# Which lattice stays unpolarized?

Identical polarizable points sit on a simple cubic lattice, a model rather than a particular material. Each point has polarizability $a$ and volume $v$. A wave of dipoles survives if the field from the other dipoles, $T$ per unit dipole, outweighs the restoring term $1/a$. The curves are lattice sums for $vT$; the two grey dash-dotted lines are $v/a$ for two choices of $a$.

From the shapes alone, decide which lattice stays unpolarized, and name the dipole pattern that most threatens the other.

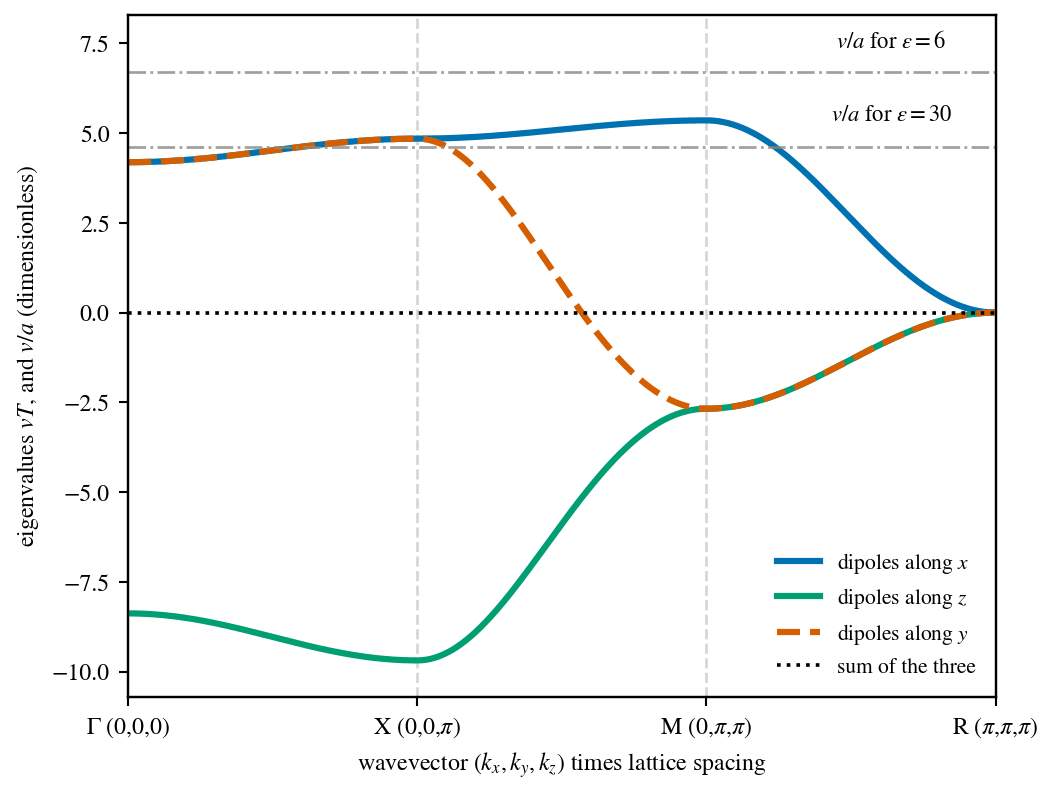

**Reasoning.** Small dipoles cost energy only where $v/a$ lies above $vT$. One grey line clears every curve, and the highest point drawn is also the maximum for all wavevectors, so that lattice is stable. The other line is cut. Its label $\varepsilon$ therefore describes an unpolarized state that cannot last.

Find the summit and read its colour and wavevector. A phase of 0 means equal neighbours along that axis; $\pi$ means opposite ones. The pattern is head-to-tail chains, each antiparallel to the chains beside it.

Why this one? Every nearest neighbour helps: two end-on dipoles give $2\times2$, four side-on ones $4\times1$, together 8. The summit is lower than 8, so the more distant dipoles, on balance, oppose the pattern.